Fringe-current error of an unpatterned channel

1. Result

Two thin parallel bar electrodes of length W and spacing L lie on a large, uniformly gated sheet that has not been etched to the rectangle between them. Current flows around the ends of the bars as well as across the gap. At small drain voltage and for W ≫ L the conductance is

G ≈ σ [W/L + (1/π)(1 + ln(2πW/L))],  (1)

where σ is the sheet conductance. A mobility μ_app extracted with the rectangular-channel formula G = σW/L exceeds the mobility μ of the sheet by the fraction

δ = μ_app/μ − 1 ≈ (L/(πW))(1 + ln(2πW/L)).  (2)

Both statements follow from a solution that holds for any aspect ratio a = W/L. Write G = gσ. The shape factor g and the aspect ratio are given in terms of a parameter m, with 0 < m < 1, by

g = K/K′,
a = (2/π)[K E(θ₀, m) − E F(θ₀, m)],
sin²θ₀ = (K − E)/(mK).  (3)

The elliptic integrals are written with the parameter m, the square of the modulus. With Δ(θ) = √(1 − m sin²θ), the function F(θ₀, m) is the integral of 1/Δ from 0 to θ₀, and E(θ₀, m) is the integral of Δ over the same interval. The complete integrals are K = F(π/2, m) and E = E(π/2, m). The symbols K′ and E′ denote the complete integrals with parameter m′ = 1 − m.

With Λ = ln(2πa), the expansion of (3) for large a is

g = a + (1 + Λ)/π + (Λ + 1/2)/(π²a) + O(Λ²/a²).  (4)

Equations (1) and (2) keep the first two terms of (4). For every aspect ratio g > a, so the error in the mobility is an overestimate.

2. Premises

(a) The sheet is homogeneous and isotropic and fills the whole xy plane. A gate at voltage V_G lies under all of it, with capacitance C_ox per unit area. The state is steady, and no current passes through the gate dielectric.

(b) The carriers are electrons that drift with a constant mobility μ. Their charge per unit area has the magnitude C_ox(V_ov − V), where V(x, y) is the local potential of the sheet, V_ov = V_G − V_T is the gate overdrive and V_T is the threshold voltage. This local relation is the gradual-channel premise.

(c) The electrodes are line segments of zero width. The source occupies y = −L/2, |x| ≤ W/2, and is held at V = 0. The drain occupies y = +L/2, |x| ≤ W/2, and is held at V = V_D, with 0 < V_D < V_ov.

(d) The contacts have no resistance, so the sheet takes the potential of an electrode on both sides of its segment. The leads do not touch the sheet elsewhere.

(e) There is no further terminal. The potential is bounded and stays below V_ov, so the sheet conducts everywhere.

Equation (3) rests on these premises. Equations (1), (2) and (4) require a ≫ 1 in addition.

3. Reduction to Laplace's equation

By premise (b) the current per unit width is

J = −μC_ox(V_ov − V)∇V = −μC_ox∇Φ,  with Φ = V_ov V − V²/2.

Charge conservation in the steady state gives ∇·J = 0 away from the electrodes, so Φ is harmonic there. It equals 0 on the source and Φ_D = V_ov V_D − V_D²/2 on the drain. Define the dimensionless potential

u = Φ/Φ_D − 1/2.

This function is bounded and harmonic, with u = +1/2 on the drain and u = −1/2 on the source.

A bounded harmonic function in the plane has a removable singularity at infinity, so the maximum principle applies with that point included. The difference of two solutions therefore vanishes, and u is unique. The same principle gives 0 ≤ Φ ≤ Φ_D. Hence V = V_ov − √(V_ov² − 2Φ) lies between 0 and V_D, in agreement with premise (e). Regularity at infinity also makes ∇u fall at least as fast as 1/r² with the distance r, so no current escapes to infinity.

Let g be the flux of −∇u through a closed curve that surrounds the drain and leaves the source outside. The drain current is then

I_D = g μC_ox (V_ov V_D − V_D²/2).  (5)

As V_D → 0 this gives G = I_D/V_D = gσ, with σ = μC_ox V_ov. Enlarging all lengths by a common factor divides the gradient by that factor and multiplies the length of the curve by it. The flux is unchanged, so g depends on W and L through their ratio a.

If the sheet is instead etched to the rectangle |x| ≤ W/2, |y| ≤ L/2, the function u = y/L meets the electrode conditions and sends no current through the etched edges. In that case g = a, which is the rectangular-channel formula.

4. Conformal map of one quadrant

The functions u(−x, y) and −u(x, −y) solve the same problem as u(x, y). By uniqueness u is even in x and odd in y. Thus u = 0 on the midline y = 0, and no current crosses the axis x = 0. It suffices to solve the problem in the quadrant x > 0, y > 0, which is slit by one half of the drain.

Put z = x + iy and follow the boundary with the quadrant on the left. The path comes down the y axis from infinity to the point B at z = iL/2, on the outer face of the drain. It runs along that face to the tip T at z = W/2 + iL/2. It returns along the inner face to the point A, again at z = iL/2. It then descends to the origin M and leaves along the x axis. The interior angles are π/2 at B, A and M, and 2π at T.

By the Schwarz–Christoffel theorem this polygon is the image of the upper half of a complex s plane. The derivative dz/ds contains one factor for each finite vertex, with exponent α/π − 1 for an interior angle α. The exponents are therefore −1/2 at B, A and M, and +1 at T.

Three boundary points may be placed freely. Let infinity correspond to infinity, B to s = 0 and A to s = 1. The order of the vertices then puts T at s = p with 0 < p < 1, and M at s = 1/m with 0 < m < 1. The map obeys

dz/ds = ℓ m (p − s)/(2√Q),  Q = s(1 − s)(1 − ms).  (6)

The root is taken positive for 0 < s < 1 and is continued through the upper half-plane. On the real axis it equals +i√|Q| for s < 0, −i√|Q| for 1 < s < 1/m, and −√|Q| for s > 1/m. The constant ℓ is a positive length, because z moves in the +x direction from B to T. Three geometrical conditions fix p, ℓ and m.

The slit closes. On 0 < s < 1 substitute s = sin²θ, so that ds/(2√Q) = dθ/Δ. Since m(p − s) = Δ² − (1 − mp), integration of (6) from B gives

z − iL/2 = ℓ [E(θ, m) − (1 − mp) F(θ, m)].  (7)

The points A and B have the same position, so the bracket vanishes at θ = π/2. Therefore

1 − mp = E/K,  or  p = (K − E)/(mK).  (8)

The difference K − E is m times the integral of sin²θ/Δ from 0 to π/2. It lies between 0 and mK, so p lies between 0 and 1 as required. The tip corresponds to the angle θ₀ with sin²θ₀ = p.

The half-gap is L/2. On 1 < s < 1/m substitute ms = 1 − m′sin²χ, and call this quantity D². Then s − 1 = (m′/m)cos²χ and 1 − ms = m′sin²χ. The angle χ falls from π/2 to 0 as s rises, and

|ds|/(2√|Q|) = dχ/D.  (9)

By (8), m(p − s) = 1 − E/K − D². The integrals of 1/D and of D from 0 to π/2 are K′ and E′. On this interval 1/√Q = i/√|Q|, so the displacement from A to M is

z(M) − z(A) = iℓ [K′ − (E/K)K′ − E′] = −iℓπ/(2K).

The last step uses Legendre's relation EK′ + E′K − KK′ = π/2. The displacement must equal −iL/2, which gives

ℓ = LK/π.  (10)

The half-length is W/2. At θ = θ₀ the left side of (7) equals W/2. Inserting (8) and (10) gives

W/2 = (L/π)[K E(θ₀, m) − E F(θ₀, m)].

Division by L/2 yields the expression for a in (3).

5. The conductance

A second Schwarz–Christoffel map of the same half-plane is defined by

dw/ds = 1/(2√Q),  w = 0 at s = 0.  (11)

It has right angles at s = 0, 1, 1/m and infinity, so its image is a rectangle. The substitution s = sin²θ shows that the side from B to A has length K. Equation (9) shows that the side from A to M has length K′. Write w = ξ + iη. The rectangle is 0 < ξ < K, 0 < η < K′.

The bottom side, η = 0, is the image of both faces of the half drain, where u = 1/2. The top side, η = K′, is the image of the midline, where u = 0. The two vertical sides are images of the two parts of the y axis, through which no current passes. A conformal map preserves Laplace's equation and these boundary conditions. The solution is therefore

u = (1/2)(1 − η/K′).  (12)

Carried back to the quadrant and reflected in the two axes, this function is bounded and harmonic and takes the required electrode values. By uniqueness it is the potential of Section 3.

Flux is also preserved, because the map multiplies a normal derivative and an element of arc length by reciprocal factors. The gradient of (12) has magnitude 1/(2K′), and the bottom side has length K. The half drain thus emits the flux K/(2K′). The two halves together give g = K/K′, which completes the proof of (3). Since K increases with m and K′ decreases, each value of g belongs to a single m.

To prove g > a, consider the integral of |∇u|² over the plane, which is conformally invariant as well. Each quadrant contributes KK′/(2K′)², so the whole integral is K/K′ = g. Along any line of constant x across the gap, u changes by 1. The Cauchy–Schwarz inequality then makes the integral of (∂u/∂y)² along that line at least 1/L. The rectangle between the bars therefore contributes at least W/L. The rest of the plane contributes a positive amount, because a harmonic function that is constant in an open region is constant throughout its connected domain. Hence g > a.

6. The limit of long bars

Since E(θ₀, m) ≤ π/2 and F(θ₀, m) > 0, equation (3) implies a < K. A large aspect ratio thus forces K to be large and m′ to be small. In this limit the complete integrals obey

K = ln(4/√m′) + O(m′K),  E = 1 + O(m′K),  K′ = π/2 + O(m′).

The first relation shows that m′ approaches 16 exp(−2K). From (8),

cos²θ₀ = 1 − p = (E/K − m′)/m = (1/K)[1 + O(m′K)].

Now write Δ = cos θ √(1 + m′tan²θ). On the interval 0 ≤ θ ≤ θ₀ we have tan²θ = O(K), so Δ = cos θ [1 + O(m′K)] uniformly. The integral of cos θ from 0 to θ₀ is sin θ₀, and that of 1/cos θ is arcosh(1/cos θ₀). Up to relative errors of order m′K, therefore,

E(θ₀, m) = √(1 − 1/K),  F(θ₀, m) = arcosh √K.

Insertion in (3) gives a pair of elementary equations,

πa/2 = √(K(K − 1)) − arcosh √K,  g = 2K/π,  (13)

with remainders of order K² exp(−2K) at most. These remainders decrease faster than any power of 1/K, so they do not enter an expansion in such powers. The two terms in (13) expand as

√(K(K − 1)) = K − 1/2 − K⁻¹/8 + O(1/K²),
arcosh √K = ln(2√K) − K⁻¹/4 + O(1/K²).

Their difference is K − 1/2 − ln(2√K) + K⁻¹/8 + O(1/K²). Multiply by 2/π, put K = πg/2 and rearrange:

g = a + (1/π)(1 + ln(2πg)) − 1/(2π²g) + O(1/g²).  (14)

This relation is solved by iteration. Division by g shows that a/g → 1, so g = a + O(Λ) and ln(2πg) = Λ + O(Λ/a). A first insertion in (14) gives

g = a + (1 + Λ)/π + O(Λ/a).

This result sharpens the logarithm to

ln(2πg) = Λ + (1 + Λ)/(πa) + O(Λ²/a²).

A second insertion produces the term (1 + Λ)/(π²a) − 1/(2π²a) = (Λ + 1/2)/(π²a). This proves (4), and with G = gσ it proves (1).

7. Consequences for parameter extraction

Mobility. By (5) the transconductance is ∂I_D/∂V_G = gμC_ox V_D. An extraction that treats the channel as a rectangle divides it by aC_ox V_D and obtains

μ_app = (L/(W C_ox V_D)) ∂I_D/∂V_G = μ g/a.  (15)

Hence δ = g/a − 1, and (4) gives

δ = (1 + Λ)/(πa) + (Λ + 1/2)/(π²a²) + O(Λ²/a³).

The first term is (2). The fraction δ is referred to the mobility of the sheet, so the correction is μ = μ_app/(1 + δ). Because (5) holds for 0 < V_D < V_ov, the same correction applies throughout that range. The derivative of (2) with respect to a is −Λ/(πa²), so the error decreases as the bars are lengthened at fixed spacing.

Threshold voltage. At fixed V_D, equation (5) is a straight line in V_G that extrapolates to zero current at V_G = V_T + V_D/2. The shape factor changes the slope and leaves this intercept in place. The straightness of a transfer curve is therefore no evidence that fringe current is absent.

Contact resistance. Let devices of equal W and different L be compared at equal σ and small V_D, each alone on its sheet. Their resistance is R = 1/(σg). The tangent to R(L) meets the axis L = 0 at R₀ = R − L dR/dL. Since L da/dL = −a, this intercept is (g − a dg/da)/(σg²). With the two-term form (1) for g we have dg/da = 1 + 1/(πa) and g − a dg/da = Λ/π, so

R₀/R = Λ/(πg).  (16)

A linear extrapolation to zero spacing thus returns a positive apparent contact resistance, although the contacts have none by premise (d).

8. Where the additional current flows

The outer face of the half drain, from B to T, maps onto the part 0 < ξ < F(θ₀, m) of the bottom side of the rectangle. The flux is uniform along that side. The outer face therefore carries the share F(θ₀, m)/K of the drain current, and its contribution to g is F(θ₀, m)/K′. The expansions of Section 6 divide g between the two faces as

g_outer = Λ/π + O(Λ/a),  g_inner = a + 1/π + O(Λ/a).  (17)

The logarithm in (1) is thus the current through the sides of the bars that face away from the gap. The constant 1/π is the excess current through the sides that face each other.

The reach of the current follows from the maps at large |s|, where √Q approaches −√m s^(3/2). Integration of (6) and (11) gives z ≈ ℓ√(ms) and w − iK′ ≈ 1/√(ms), so w − iK′ ≈ ℓ/z. A distant point x = X of the midline therefore has ξ ≈ ℓ/X. The midline beyond it maps onto the part of the top side between 0 and this ξ, which receives the share ξ/K of the flux. With (10), the share of the drain current that crosses the midline at |x| > X is

f ≈ L/(πX)  (18)

to leading order for X much larger than both W and L.

9. Numerical illustration: a MoS₂ film before channel etching

Represent a large-area MoS₂ film on a back gate by a model sheet that obeys premises (a) to (e). The gate dielectric has an assumed relative permittivity of 4 and an assumed thickness of 100 nm, so C_ox = 35.4 nF/cm². The results below belong to this model.

The bars have W = 100 µm and L = 20 µm, so a = 5.0. At V_D = 0.1 V, take as illustrative readings a drain current of 2.5 µA at V_G = 10 V and of 7.5 µA at V_G = 20 V. The transconductance is 0.500 µA/V. The intercept rule of Section 7 gives V_T = 4.95 V, so both readings satisfy V_D < V_ov. The rectangular-channel extraction (15) returns

μ_app = 28.2 cm²/(V s).

The logarithm is Λ = 3.447. The two-term form (1) gives g = 6.416, and the third term of (4) raises this to 6.496. Solving (13) numerically gives K = 10.20 and g = 6.491. The parameter for which K/K′ equals this last value has m′ = 2.2 × 10⁻⁸. Inserted in (3), it returns the aspect ratio to within one part in a million.

By (2) the mobility is overestimated by 28.3 %, and the corrected value is 22.0 cm²/(V s). With g from (13) the overestimate is 29.8 %, and

μ = 21.8 cm²/(V s).

The two-term correction thus leaves a residual error of 1.2 % in the mobility.

The overestimate δ depends on the aspect ratio alone and is plotted against a on logarithmic axes, both from the numerical solution of (13) and from the two-term form (2). The two-term form lies slightly too low for short bars and merges with the solution of (13) as a grows. The error falls more slowly than 1/a because of the logarithm, from 29.8 % for the model device at a = 5.0 to the marked level of 5 % only near a = 42.

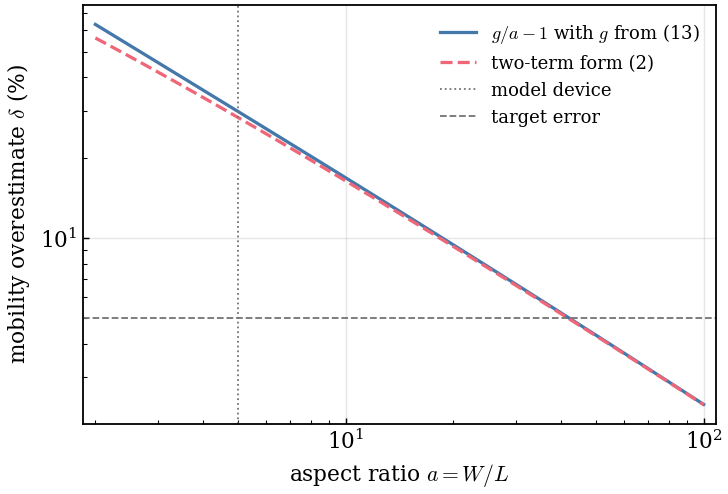

The outer face of the drain carries 17.9 % of the current. By (18), about 1.3 % of the current crosses the midline more than 500 µm from the centre of the device. By (16), a tangent extrapolation in L would assign 17 % of the device resistance to the contacts. To bring the error (2) down to 5 % without etching, the aspect ratio must reach 42, which at the same spacing requires bars of length 840 µm.